# Augmented-space theorem for a binary alloy chain

## System and conventions

The model is a metal line one atom wide, made of a random binary alloy A$_x$B$_{1-x}$ with $0<x<1$. There are $N$ sites with one orbital each. The variable $n_i$ is 1 if site $i$ holds an A atom and 0 if it holds a B atom. The $n_i$ are independent, and each equals 1 with probability $x$. The Hamiltonian of one configuration is the $N\times N$ matrix

$$H(n)=T+\sum_i(\varepsilon_B+w\,n_i)\,|i\rangle\langle i|,\qquad w=\varepsilon_A-\varepsilon_B .$$

$T$ is a fixed Hermitian matrix. For the chain it has the real element $t>0$ between nearest neighbours and zeros elsewhere. The rows of $T$ then have absolute sums of at most $2t$, so $\|T\|\le 2t$, and every configuration satisfies

$$\|H(n)\|\le B,\qquad B=|\varepsilon_B|+|w|+2t .$$

The Green function is $G(z;n)=(z-H(n))^{-1}$, taken at $\mathrm{Im}\,z>0$ or at real $z$ with $|z|>B$. Angle brackets $\langle\dots\rangle$ without a bar inside denote the average over configurations. We also write

$$s=\sqrt{x(1-x)},\qquad \bar\varepsilon=\varepsilon_B+xw .$$

## The result

Let $n_1,\dots,n_N$ be independent bounded real variables with probability densities $p_i$. Discrete variables are included by delta functions in $p_i$. To each site belongs a Hilbert space with a unit vector $|0\rangle$ and a bounded Hermitian operator $M_i$ whose spectral density in $|0\rangle$ is $p_i$:

$$\langle 0|(z-M_i)^{-1}|0\rangle=\int\frac{p_i(n)}{z-n}\,dn,\qquad \mathrm{Im}\,z>0 .$$

Let $\hat M_i$ act as $M_i$ on the factor of site $i$ in the tensor product of all site spaces, and as the identity on the other factors. Let $|F\rangle$ be the product of all the vectors $|0\rangle$. Then, for continuous $f$,

$$\boxed{\;\langle f(n_1,\dots,n_N)\rangle=\langle F|\,f(\hat M_1,\dots,\hat M_N)\,|F\rangle\;}$$

The operators $\hat M_i$ commute with one another, so the right-hand side is well defined.

For the binary alloy,

$$M=\begin{pmatrix}x&s\\ s&1-x\end{pmatrix},$$

and the averaged Green function is an element of the resolvent of one nonrandom Hermitian matrix:

$$\langle G_{ij}(z)\rangle=\langle i,F|(z-\hat H)^{-1}|j,F\rangle,\qquad
\hat H=T\otimes 1+\sum_i|i\rangle\langle i|\otimes(\varepsilon_B+w\hat M_i).$$

$\hat H$ acts on the augmented space of dimension $N2^N$: $N$ positions times $2^N$ configuration states.

## Derivation 1: functions of the configuration as vectors

This route builds $M$ from the probability density. The idea is to read an average as a scalar product.

**One site.** Take the functions $g(n)$ with finite $\langle|g|^2\rangle$ as vectors, with the scalar product

$$(g,h)=\int p(n)\,g^*(n)\,h(n)\,dn=\langle g^*h\rangle .$$

Two functions whose difference has zero norm count as the same vector. The constant function 1 has norm 1 because $p$ is normalised. Call it $|0\rangle$.

Let $M$ be the operator that multiplies a function by $n$. It is Hermitian because $n$ is real, and bounded because $n$ is bounded. Applying $M$ repeatedly multiplies by powers of $n$, so $f(M)$ multiplies by $f(n)$. Hence

$$\langle0|f(M)|0\rangle=(1,f\cdot1)=\int p(n)f(n)\,dn=\langle f\rangle .$$

With $f(n)=1/(z-n)$ this equation says that $p$ is the spectral density of $M$ in $|0\rangle$.

**The matrix.** Gram–Schmidt orthogonalisation of $1,n,n^2,\dots$ gives orthonormal polynomials $e_0=1,e_1,e_2,\dots$. They form a basis, since polynomials are dense in this space when $n$ is bounded. The matrix elements are $M_{kl}=(e_k,n\,e_l)$. The product $n\,e_l$ has degree at most $l+1$, so $M_{kl}=0$ for $k>l+1$. By Hermiticity $M_{kl}=0$ for $l>k+1$ as well, and $M$ is tridiagonal.

For the binary alloy a function is fixed by its two values $g(0)$ and $g(1)$, so the space has dimension 2. The mean of $n$ is $x$ and its variance is $x(1-x)=s^2$. The basis is therefore

$$e_0=1,\qquad e_1=\frac{n-x}{s}.$$

The three different matrix elements are

$$M_{00}=\langle n\rangle=x,\qquad M_{01}=\frac{\langle n(n-x)\rangle}{s}=\frac{x(1-x)}{s}=s,$$

$$M_{11}=\frac{\langle n(n-x)^2\rangle}{s^2}=\frac{x(1-x)^2}{x(1-x)}=1-x .$$

This is the stated matrix. The state $e_0$ represents the average, and $e_1$ represents a fluctuation about it.

**All sites.** For independent sites the joint density is $\prod_ip_i(n_i)$. The scalar product of two product functions is then the product of the site scalar products, so the space of functions of all $n_i$ is the tensor product of the site spaces. Multiplication by $n_i$ acts on factor $i$ alone and is $\hat M_i$. The constant function is $|F\rangle$. The one-site argument, repeated with the joint density, gives

$$\langle F|f(\hat M_1,\dots,\hat M_N)|F\rangle=\int\prod_ip_i(n_i)\,f(n_1,\dots,n_N)\,dn_1\cdots dn_N=\langle f\rangle .$$

**The Green function.** A vector of the augmented space is now a set of $N$ functions $\Psi_i(n)$, one per position. The operator $\hat H$ acts configuration by configuration:

$$(\hat H\Psi)(n)=H(n)\Psi(n).$$

The inverse of $z-\hat H$ is therefore multiplication by the matrix $(z-H(n))^{-1}$. The vector $|j,F\rangle$ is the function that equals the unit vector $|j\rangle$ in every configuration. So

$$\langle i,F|(z-\hat H)^{-1}|j,F\rangle=\big\langle\,[(z-H(n))^{-1}]_{ij}\big\rangle=\langle G_{ij}(z)\rangle .$$

This completes the first derivation.

## Derivation 2: moments, power series and continuation

This route takes any bounded Hermitian $M_i$ with the required spectral density as given. It does not represent vectors as functions of the configuration.

**Moments of one site.** Expand both sides of the spectral-density condition for $|z|$ larger than $\|M_i\|$ and larger than every value $|n|$ that the variable takes:

$$\sum_{k\ge0}\frac{\langle0|M_i^k|0\rangle}{z^{k+1}}=\sum_{k\ge0}\frac{\langle n_i^k\rangle}{z^{k+1}} .$$

Equal powers of $1/z$ have equal coefficients, so $\langle0|M_i^k|0\rangle=\langle n_i^k\rangle$ for every $k$.

For the binary matrix the moments follow by algebra. Its trace is 1 and its determinant is $x(1-x)-s^2=0$. The Cayley–Hamilton theorem then gives $M^2=M$, the same relation as $n^2=n$. For $k\ge1$,

$$\langle0|M^k|0\rangle=\langle0|M|0\rangle=x=\langle n^k\rangle .$$

Summing the series gives $x/(z-1)+(1-x)/z$, which is the spectral-density condition for weights $x$ at $n=1$ and $1-x$ at $n=0$.

**Products of sites.** Operators of different sites act on different factors, and $|F\rangle$ is a product vector. The matrix element of a monomial therefore factorises, as does its average over independent variables:

$$\langle F|\prod_i\hat M_i^{k_i}|F\rangle=\prod_i\langle0|M_i^{k_i}|0\rangle=\prod_i\langle n_i^{k_i}\rangle=\Big\langle\prod_in_i^{k_i}\Big\rangle .$$

By linearity the theorem holds for every polynomial.

**Continuous functions.** Choose a closed box that contains all values of $(n_1,\dots,n_N)$ and the spectra of the $M_i$. By the Weierstrass theorem some polynomial $q$ differs from $f$ by less than a chosen $\eta>0$ everywhere in the box. Then $\langle f\rangle$ differs from $\langle q\rangle$ by at most $\eta$. The operator $f(\hat M)-q(\hat M)$ has norm at most $\eta$, so its element in $|F\rangle$ is also at most $\eta$ in magnitude. The two sides of the theorem thus differ by at most $2\eta$. Since $\eta$ is arbitrary, they are equal.

**The Green function.** Regard $\hat H$ as an $N\times N$ matrix whose entries are operators on the configuration states. These entries are the entries of $H(n)$ with $n_i$ replaced by $\hat M_i$, and they commute. Hence $(\hat H^k)_{ij}$ is the same polynomial in the $\hat M_i$ as $(H(n)^k)_{ij}$ is in the $n_i$. The polynomial case gives

$$\langle i,F|\hat H^k|j,F\rangle=\langle(H(n)^k)_{ij}\rangle .$$

The binary $M$ has eigenvalues 0 and 1, so $\|\hat M_i\|=1$ and $\|\hat H\|\le B$. For $|z|>B$ both resolvents have convergent series in $1/z$, and term by term

$$\langle i,F|(z-\hat H)^{-1}|j,F\rangle=\sum_{k\ge0}\frac{\langle(H(n)^k)_{ij}\rangle}{z^{k+1}}=\langle G_{ij}(z)\rangle .$$

For finite $N$ the left side is the resolvent element of a finite Hermitian matrix, and the right side is a finite weighted sum of such elements. Both are analytic for $\mathrm{Im}\,z>0$. They agree where $|z|>B$, so by the identity theorem they agree in the whole upper half-plane. This completes the second derivation.

## What each route assumes

Both routes, as written, take bounded independent variables, a nonrandom $T$ and a finite number of sites.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Starting point | the density $p_i$ | an operator $M_i$ with spectral density $p_i$ |
| Operators covered | the constructed $M_i$ | every bounded Hermitian $M_i$ with that density |
| Where independence enters | factorising the scalar product of product functions | factorising the average of a monomial |
| Functions $f$ | bounded and integrable with the joint density | continuous |
| Step to the Green function | inversion in each configuration | power series, then analytic continuation |

If the sites are correlated, the scalar product of Derivation 1 can be taken with the joint density, and $(1,f\cdot1)=\langle f\rangle$ still holds. What is lost is the factorisation of the scalar product into site scalar products. In Derivation 2 the factorisation of $\langle\prod_in_i^{k_i}\rangle$ is lost, and the argument stops there.

## Recursion on the chain

Close the chain to a ring with $N\ge5$. Label the augmented basis by $|i,C\rangle$, where $i$ is the position of the electron and $C$ is the set of sites in state $e_1$. The vector $|0,\emptyset\rangle$ has the electron on site 0 and no fluctuation. With $\hat H'=\hat H-\bar\varepsilon$, the matrix $M$ gives these rules:

- The electron hops to $i\pm1$ with amplitude $t$, and $C$ does not change.
- Site $i$ enters or leaves $C$ with amplitude $ws$.
- If $i$ is in $C$, there is a diagonal term $w(1-2x)$.

Recursion starts from $|u_0\rangle=|0,\emptyset\rangle$ and builds orthonormal vectors by

$$b_{k+1}|u_{k+1}\rangle=(\hat H-a_k)|u_k\rangle-b_k|u_{k-1}\rangle,\qquad b_0=0 .$$

In this basis $\hat H$ is tridiagonal, and eliminating the vectors from the far end gives

$$\langle G_{00}(z)\rangle=\cfrac{1}{z-a_0-\cfrac{b_1^2}{z-a_1-\cfrac{b_2^2}{z-a_2-\cdots}}} .$$

**First step.** The diagonal element is $a_0=\bar\varepsilon$, and

$$b_1|u_1\rangle=t\,|1,\emptyset\rangle+t\,|{-1},\emptyset\rangle+ws\,|0,\{0\}\rangle,\qquad b_1^2=2t^2+w^2s^2 .$$

**Second step.** The three basis vectors in $|u_1\rangle$ are not coupled to one another, and the last one has a diagonal term. So

$$a_1=\bar\varepsilon+\alpha_1,\qquad \alpha_1=\frac{w^3s^2(1-2x)}{b_1^2}.$$

Applying $\hat H'$ to $b_1|u_1\rangle$ gives these amplitudes:

| Basis vectors | Amplitude of each |
|---|---|
| $\lvert0,\emptyset\rangle$ | $b_1^2$ |
| $\lvert0,\{0\}\rangle$ | $w^2s(1-2x)$ |
| $\lvert\pm1,\{0\}\rangle$ | $tws$ |
| $\lvert\pm1,\{\pm1\}\rangle$, equal signs | $tws$ |
| $\lvert\pm2,\emptyset\rangle$ | $t^2$ |

Since $\hat H'|u_1\rangle=b_1|u_0\rangle+\alpha_1|u_1\rangle+b_2|u_2\rangle$, the sum of the squared amplitudes equals $b_1^2(b_1^2+\alpha_1^2+b_2^2)$. Hence

$$b_2^2=\frac{2t^4+4t^2w^2s^2+w^4s^2(1-2x)^2}{b_1^2}-\alpha_1^2 .$$

## Single-site decoupling gives the CPA

Now let the chain be infinite. Keep the two configuration states of site 0, and replace every other site energy by one complex function $\Sigma(z)$. The electron then moves through a uniform medium whenever it is away from site 0, and the state of site 0 stays as it was left.

Eliminating one half-chain gives $g=1/(z-\Sigma-t^2g)$, with the branch $g\to1/z$ at large $|z|$. The two half-chains together add $\Delta=2t^2g$ to the energy of site 0. If site 0 also had the energy $\Sigma$, its Green function would be

$$\mathcal F=\frac1{z-\Sigma-\Delta}=\frac1{\sqrt{(z-\Sigma)^2-4t^2}} ,$$

where the root behaves as $z$ at large $|z|$. Self-consistency demands that the disordered site reproduce this value on average:

$$\langle0|\,(z-\Delta-\varepsilon_B-wM)^{-1}\,|0\rangle=\mathcal F .$$

By the theorem for one site, and with $z-\Delta=\mathcal F^{-1}+\Sigma$, this becomes

$$\frac{x}{\mathcal F^{-1}+\Sigma-\varepsilon_A}+\frac{1-x}{\mathcal F^{-1}+\Sigma-\varepsilon_B}=\mathcal F ,$$

which is the condition of the coherent potential approximation (CPA). Inverting the $2\times2$ matrix directly gives the same condition as an equation for the self-energy:

$$\Sigma=\bar\varepsilon+\frac{w^2s^2}{\mathcal F^{-1}+\Sigma-\varepsilon_B-w(1-x)} .$$

The second term describes an excursion from $e_0$ to $e_1$ and back on a single site.

**Comparison with recursion.** Put $\zeta=z-\bar\varepsilon$ and $\gamma=\Sigma-\bar\varepsilon$. The CPA equations read

$$\gamma=\frac{w^2s^2}{\zeta-\Delta-w(1-2x)},\qquad \Delta=\frac{2t^2}{\zeta-\gamma-t^2g},\qquad \mathcal F=\frac1{\zeta-\gamma-\Delta}.$$

At large $|\zeta|$, with $\gamma\to0$, the leading terms are $\gamma\simeq w^2s^2/\zeta$, $\Delta\simeq2t^2/\zeta$ and $g\simeq1/\zeta$. Inserting them on the right gives

$$\gamma+\Delta=\frac{b_1^2}{\zeta}+\frac{w^3s^2(1-2x)}{\zeta^2}+\frac{2t^4+4t^2w^2s^2+w^4s^2(1-2x)^2}{\zeta^3}+O(\zeta^{-4}).$$

The continued fraction has $b_1^2/\zeta+b_1^2\alpha_1/\zeta^2+b_1^2(\alpha_1^2+b_2^2)/\zeta^3$ in the same place. The CPA therefore reproduces $a_0$, $b_1$, $a_1$ and $b_2$ of the full augmented space, and with them the moments of the averaged local density of states up to the fourth.

## Worked numbers

Energies are in units of $t$. The model has an assumed composition $x$ = 0.3, an assumed level difference $w$ = 2, and $\varepsilon_B=0$. The Green functions are evaluated at $z$ = 5, which lies above the bound $B$ = 4.00.

**Three-site check.** For an open segment of three sites, the Green function of the middle site in one configuration is

$$G_{00}=\frac{1}{z-\varepsilon_0-\dfrac{t^2}{z-\varepsilon_{-1}}-\dfrac{t^2}{z-\varepsilon_{1}}} .$$

Its weighted sum over the 8 configurations is 0.274116. The element $\langle0,F|(z-\hat H)^{-1}|0,F\rangle$ of the augmented matrix is 0.274116.

**Chain.** The recursion and CPA formulas give:

| Quantity | Value |
|---|---|
| $a_0$ | 0.600 |
| $b_1$ | 1.69 |
| $a_1$ | 0.837 |
| $b_2$ | 1.42 |
| CPA self-energy $\Sigma(z)$ | 0.8725 |
| CPA Green function $\mathcal F(z)$ | 0.2770 |

At this $z$ the self-energy is real and lies above the mean level $\bar\varepsilon$.

The CPA self-energy lies above its leading large-$|\zeta|$ form $\bar\varepsilon+w^2s^2/\zeta$ over the whole plotted range of $z$, and the gap is widest near the bound $B$. Both curves are drawn for $x$ = 0.3, $w$ = 2 and $\varepsilon_B=0$, with energies in units of $t$. As $z$ increases they draw together and fall towards the mean level $\bar\varepsilon$.

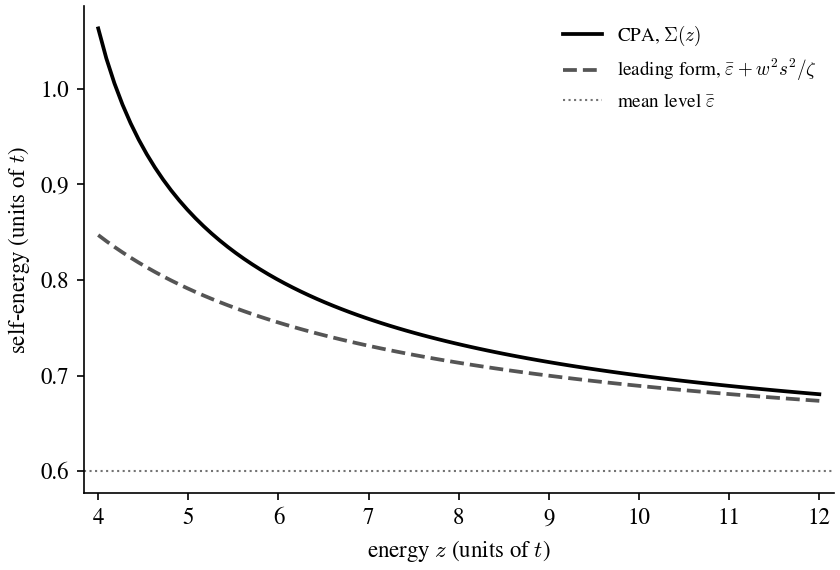

